# Symmetry rule for zone-centre optical coupling and the valence constant $d_0$

## 1. Premises and conventions

**Displacements.** A zone-centre optical displacement is the same in every unit cell. Its amplitudes $Q_\mu$ transform under the point group $G$ of the crystal by a real orthogonal representation $R$. The one-electron Hamiltonian at fixed nuclei, $H(Q)$, is expanded to first order:

$$H(Q)=H(0)+\sum_\mu Q_\mu V_\mu ,\qquad V_\mu=\left.\frac{\partial H}{\partial Q_\mu}\right|_{0}. \tag{1}$$

**No macroscopic field.** The potential of a long-range electric field is not lattice-periodic. It is excluded from $V_\mu$, so the result concerns the short-range coupling. Each $V_\mu$ is then Hermitian and lattice-periodic. It is also even under time reversal, because nuclear positions are.

**Zero-order vertex.** Let the states $|i\rangle$ span one degenerate level at the band extremum $\mathbf k_0$, and let $D$ be their representation of the little group $G_{\mathbf k_0}$, whose elements leave $\mathbf k_0$ unchanged up to a reciprocal-lattice vector. The vertex of zero order in the phonon wavevector and in $\mathbf k-\mathbf k_0$ is the matrix

$$h(Q)=\sum_\mu Q_\mu h_\mu,\qquad (h_\mu)_{ij}=\langle i|V_\mu|j\rangle . \tag{2}$$

## 2. The symmetry rule

### Spatial symmetry

Moving the nuclei by $g$ and transforming the Hamiltonian by $g$ are the same operation, so $H(RQ)=gH(Q)g^{-1}$. With $g|i\rangle=\sum_j|j\rangle D_{ji}(g)$ this gives

$$h\big(R(g)Q\big)=D(g)\,h(Q)\,D(g)^\dagger ,\qquad g\in G_{\mathbf k_0}. \tag{3}$$

A phase factor in $D(g)$, such as the one produced by a fractional translation, cancels in (3).

### Nondegenerate levels

For a nondegenerate level without spin, $D$ is a phase and $h$ is a number, real because $V_\mu$ is Hermitian. Equation (3) becomes $h(R(g)Q)=h(Q)$ for $g\in G_{\mathbf k_0}$. An element $g$ that takes $\mathbf k_0$ to $-\mathbf k_0$, up to a reciprocal-lattice vector, also returns the state to itself up to a phase when it is combined with time reversal. Since $V_\mu$ is even under time reversal and $h$ is real, $h(R(g)Q)=h(Q)$ holds for this $g$ too.

Let $G_{\pm\mathbf k_0}$ be the group of all elements of both kinds. It equals $G_{\mathbf k_0}$ if $\mathbf k_0$ is equivalent to $-\mathbf k_0$. The vertex is a linear function of $Q$ invariant under $G_{\pm\mathbf k_0}$. Therefore

> **Nondegenerate level:** the vertex is allowed if and only if $R$, restricted to $G_{\pm\mathbf k_0}$, contains the identity representation. The number of free constants is the number of times it does so.

### Time reversal for degenerate levels

Let $\mathbf k_0$ be equivalent to $-\mathbf k_0$, and let the level be closed under time reversal $\Theta$. Write $\Theta|i\rangle=\sum_j|j\rangle U_{ji}$ with $U$ unitary. Three properties follow.

1. From $\Theta^2=\eta$, with $\eta=+1$ without spin and $\eta=-1$ for one electron with spin, $UU^*=\eta$. Hence $U^T=\eta U$.
2. From $\Theta V_\mu\Theta^{-1}=V_\mu$, $Uh^*U^\dagger=h$. Hence $Uh^*=hU$.
3. From $g\Theta=\Theta g$, $DU=UD^*$. Taking inverses gives $D^\dagger U=UD^T$.

Now form the matrix $B=hU$. Since $h$ is Hermitian, $h^T=h^*$, and

$$B^T=U^Th^T=\eta\,Uh^*=\eta\,hU=\eta B . \tag{4}$$

By (3) and property 3, $B$ transforms as

$$DhD^\dagger U=D\,(hU)\,D^T=DBD^T . \tag{5}$$

This is the transformation law of the product $D\otimes D$. Equation (4) selects its symmetric part for $\eta=+1$ and its antisymmetric part for $\eta=-1$.

> **Symmetry rule:** the optical representation $R$, restricted to $G_{\mathbf k_0}$, must have an irreducible part in common with the symmetric square of $D$ if spin is omitted, or with the antisymmetric square of $D$ if $D$ is a spinor representation.

The characters of the two squares are $\tfrac12[\chi_D(g)^2+\eta\,\chi_D(g^2)]$. The number of free real constants is

$$n=\frac{1}{|G_{\mathbf k_0}|}\sum_g \chi_R(g)\,\tfrac12\left[\chi_D(g)^2+\eta\,\chi_D(g^2)\right]. \tag{6}$$

For spinor representations the sum runs over one chosen lift of each spatial element. The choice of sign does not matter, because $\chi_D(g)$ enters squared and $g^2$ is the same for both lifts.

A nondegenerate orbital level that acquires spin has $D=\chi D_{1/2}$ with $\chi=\pm1$. The antisymmetric square of a two-dimensional representation is its determinant, here $\chi^2\det D_{1/2}=1$. For $\mathbf k_0$ equivalent to $-\mathbf k_0$, the rule for a nondegenerate level is thus unchanged by spin.

## 3. Nondegenerate minima in cubic crystals

In zinc blende and diamond the optical displacement is the relative displacement $\mathbf u$ of the two sublattices. In zinc blende, $\mathbf u$ is a vector of $T_d$. In diamond, the operations outside $T_d$ exchange the sublattices, which adds a factor $-1$ to the transformation of $\mathbf u$.

**$\Gamma_1$ minimum.** No nonzero vector is left unchanged by all operations of $T_d$. The identity representation is absent, and the vertex vanishes in both structures.

**$\Delta$ valley in diamond.** This is the case of silicon, with valleys taken on the cubic axes. For a valley on the $z$ axis, the twofold rotation about $z$ belongs to $T_d$ and reverses $u_x$ and $u_y$. The fourfold rotation about $z$ exchanges the sublattices, so it sends $u_z$ to $-u_z$. No component is invariant, and the vertex vanishes.

**$L$ valley.** Let $\hat{\mathbf n}$ be the valley axis $[111]$. The threefold rotations and the mirror planes containing $\hat{\mathbf n}$ leave $\hat{\mathbf n}\cdot\mathbf u$ unchanged. In diamond the little group also has an inversion. It reverses the vector and exchanges the sublattices, so the two signs cancel. The threefold rotation leaves no vector perpendicular to $\hat{\mathbf n}$ invariant. For a nondegenerate valley,

$$h_L=D_L\,\hat{\mathbf n}\cdot\mathbf u , \tag{7}$$

with one constant $D_L$.

## 4. The $\Gamma_8$ valence edge

### One constant

The $\Gamma_8$ level is represented by the four states of angular momentum $J=3/2$, with $\mathbf J$ in units of $\hbar$. A rotation by $\theta$ has the character

$$\chi(\theta)=2\cos\tfrac{3\theta}{2}+2\cos\tfrac{\theta}{2}. \tag{8}$$

An improper element is a rotation combined with inversion, and a sign attached to inversion drops out of (6). With $\eta=-1$ the characters are:

| class of $T_d$ | $E$ | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ |
|---|---|---|---|---|---|
| antisymmetric square | 6 | 0 | 2 | 0 | 2 |
| $T_2$ (the vector $\mathbf u$) | 3 | 0 | $-1$ | $-1$ | 1 |

Equation (6) yields $n=(18-6+12)/24=1$. There is one constant.

### The matrix

Define $\{A,B\}=\tfrac12(AB+BA)$. The three matrices $\{J_y,J_z\}$, $\{J_z,J_x\}$, $\{J_x,J_y\}$ are even under time reversal, since $\mathbf J$ is odd. They transform as $yz$, $zx$, $xy$. In $T_d$ the product $xyz$ is invariant, so these transform as $x$, $y$, $z$, which is how $\mathbf u$ transforms. In diamond both $\mathbf u$ and the three matrices are even under inversion, so the form stays valid. Since $n=1$, it is the complete vertex:

$$h=\frac{d_0}{a_0}\,\boldsymbol\gamma\cdot\mathbf u,\qquad \gamma_x=\frac{2}{\sqrt3}\{J_y,J_z\}\ \text{and cyclic}. \tag{9}$$

Here $a_0$ is the cubic lattice constant. Equation (9) fixes the convention for the energy $d_0$.

In the basis $m=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$, the element of $\{J_y,J_z\}$ between $m$ and $m'$ is $(J_y)_{mm'}(m+m')/2$, and likewise for $\{J_z,J_x\}$. The third product is $\{J_x,J_y\}=(J_+^2-J_-^2)/4i$. Inserting the elements of $\mathbf J$ gives, in terms of Pauli matrices,

$$\gamma_x=\sigma_z\otimes\sigma_y,\qquad \gamma_y=\sigma_z\otimes\sigma_x,\qquad \gamma_z=\sigma_y\otimes 1 . \tag{10}$$

Each squares to one, and different ones anticommute. Hence

$$h^2=\left(\frac{d_0}{a_0}\right)^2u^2,\qquad E_\pm=\pm\frac{|d_0|}{a_0}\,u . \tag{11}$$

Because $h$ is traceless, each sign occurs twice. A displacement in any direction splits the edge into two doublets separated by $2|d_0|u/a_0$.

### The average coupling

Consider hole scattering near $\Gamma$ under these premises:

- The three optical branches share one frequency and one quantum amplitude $A$ of the relative displacement, with orthonormal polarisations $\mathbf e_\lambda$.
- The bands are doublets (heavy or light), and their states are taken in the $\Gamma_8$ space.
- The band energies have cubic symmetry.

Let $P(\hat{\mathbf k}')$ project on the final doublet. The squared matrix element from an initial state $\psi$, summed over the doublet and the branches and divided by $A^2$ and the phonon occupation factor, is

$$w(\hat{\mathbf k}')=\left(\frac{d_0}{a_0}\right)^2\sum_\lambda\langle\psi|(\boldsymbol\gamma\cdot\mathbf e_\lambda)\,P(\hat{\mathbf k}')\,(\boldsymbol\gamma\cdot\mathbf e_\lambda)|\psi\rangle . \tag{12}$$

The sum over $\lambda$ is the same for every orthonormal set $\mathbf e_\lambda$, so it does not depend on the phonon direction.

The golden rule integrates $w$ over $\hat{\mathbf k}'$ with the directional density of states as weight, which has cubic symmetry. Since $P(g\hat{\mathbf k}')=D(g)P(\hat{\mathbf k}')D(g)^\dagger$, the weighted average $\bar P$ commutes with every $D(g)$. The representation $\Gamma_8$ is irreducible, so Schur's lemma makes $\bar P$ a multiple of the unit matrix. Its trace is 2 in a space of dimension 4, hence $\bar P=\tfrac12$.

Define $D_o$ as the constant of a scalar vertex $D_ou$ with one branch of amplitude $A$ and a spin-conserving transition that gives the same rate for the same final band. Using $(\boldsymbol\gamma\cdot\mathbf e_\lambda)^2=1$,

$$D_o^2=\bar w=\frac12\left(\frac{d_0}{a_0}\right)^2\sum_{\lambda=1}^{3}1=\frac32\left(\frac{d_0}{a_0}\right)^2 . \tag{13}$$

This is the value for one final band, with the density of states counted for one spin.

## 5. Conduction minimum in the wurtzite structure

### Modes and selection

The wurtzite cell of GaN has two cations and two anions, and its point group is $C_{6v}$. The rotations $C_3$ and three mirrors $\sigma$ keep each atom on its own sublattice. The elements $C_2$, $C_6$ and the other three mirrors $\sigma'$ include a half translation along $c$ and exchange the two atoms of each species.

The character of all displacements is the number of sublattices kept times the character of a vector. It is 12 for $E$, 4 for each $\sigma$, and 0 otherwise, since a vector has character 0 under $C_3$. With $B_1$ denoting the one-dimensional representation even under $\sigma$ and odd under $C_6$, the decomposition is $2A_1+2B_1+2E_1+2E_2$. Uniform translations form $A_1+E_1$. The optical modes are

$$A_1+E_1+2E_2+2B_1 . \tag{14}$$

Take the conduction minimum at $\Gamma$ as nondegenerate apart from spin. By Section 2, the vertex contains $A_1$ alone, and $A_1$ occurs once:

$$h=D_A\,u,\qquad h_{E_1}=h_{E_2}=h_{B_1}=0 . \tag{15}$$

Here $u$ is the displacement of the anions relative to the cations along $+z$, the direction from a cation to its axial anion neighbour. Unlike the $\Gamma_1$ minimum of zinc blende or diamond, this one may couple, because the $c$ axis supplies an invariant direction.

### A model that gives $D_A$

Symmetry leaves the value of $D_A$ open. A model conduction band with the wurtzite structure supplies one. Each atom carries one empty s-like orbital, with energy $+\epsilon$ on cations and $-\epsilon$ on anions. Nearest neighbours at distance $d$ are coupled by $-t_0s^2/d^2$, where $s$ is the lateral bond length at rest.

Let $a$ and $c$ be the lattice constants and $\ell$ the axial bond length. The three lateral bonds of a cation end at horizontal distance $\rho=a/\sqrt3$ and at depth $b=c/2-\ell$, so $s^2=\rho^2+b^2$.

All couplings are negative. At $\mathbf k\neq0$ they acquire phases, and replacing the amplitudes of any state by their moduli at $\mathbf k=0$ cannot raise the energy. A minimum therefore lies at $\Gamma$, where the lowest state has equal amplitudes on equal atoms. In this symmetric sector,

$$H_s=\begin{pmatrix}\epsilon&-T\\-T&-\epsilon\end{pmatrix},\qquad E_0=-\sqrt{\epsilon^2+T^2}, \tag{16}$$

$$T(u)=t_0s^2\left[\frac{1}{(\ell+u)^2}+\frac{3}{\rho^2+(b-u)^2}\right]. \tag{17}$$

Differentiating at $u=0$,

$$T'(0)=2t_0\left(\frac{3b}{s^2}-\frac{s^2}{\ell^3}\right),\qquad D_A=-\frac{T(0)\,T'(0)}{\sqrt{\epsilon^2+T(0)^2}} . \tag{18}$$

For regular tetrahedra, $s=\ell$ and $b=\ell/3$, and $T'(0)=0$. In this model the allowed coupling then cancels.

For a horizontal displacement, the axial length has no first-order change. The first-order changes of the three lateral couplings cancel because their horizontal bond vectors add to zero. This gives the vanishing $E_1$ and $E_2$ vertices directly.

### Numerical illustration

The assumed model parameters are $a=$ 0.32 nm, $c=$ 0.52 nm, $\ell=$ 0.19 nm, $t_0=$ 1 eV and $\epsilon=$ 1 eV. They give $s=$ 0.1976 nm and $T(0)=$ 4.08 eV. Equation (18) yields

$$T'(0)=−0.622\ \text{eV/nm},\qquad D_A=0.604\ \text{eV/nm}.$$

As a check, the full four-orbital matrix at $\Gamma$ is diagonalised with the cations held fixed and each anion displaced by 0.001 nm. In the $A_1$ and $E_1$ patterns both anions move alike; in the $B_1$ and $E_2$ patterns they move oppositely. The horizontal displacements are perpendicular to one horizontal bond vector. The $E_1$ and $E_2$ patterns then give equal matrices in this model. The table lists the shift of the conduction minimum.

| pattern | shift, displacement as defined (meV) | shift, displacement reversed (meV) |
|---|---|---|
| $A_1$, along $c$ | 0.555 | −0.655 |
| $E_1$ or $E_2$, horizontal | −0.0268 | −0.0268 |
| $B_1$, along $c$ | −0.123 | −0.123 |

The $A_1$ shift changes sign with the displacement. Half the difference of its two entries agrees within one per cent with the linear result $D_Au=$ 0.604 meV. The other shifts are equal for both signs of the displacement, so they have no linear part. In this model of the wurtzite conduction minimum, the zero-order optical vertex is the single constant $D_A=$ 0.604 eV/nm for the $A_1$ mode, and zero for $E_1$, $E_2$ and $B_1$.

The plot below shows the shift of the conduction minimum from the four-orbital matrix against the signed anion displacement, with $a=$ 0.32 nm, $c=$ 0.52 nm, $\ell=$ 0.19 nm, $t_0=$ 1 eV and $\epsilon=$ 1 eV held fixed. The $A_1$ curve crosses zero with the slope of the line $D_Au$ and bends slightly below it on both sides. The curves of the other patterns are flat at zero displacement and fall equally for both signs.

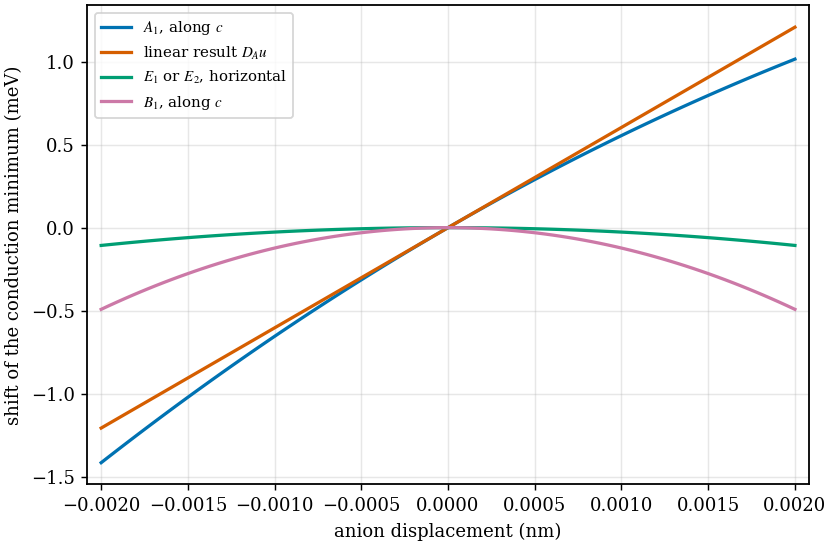

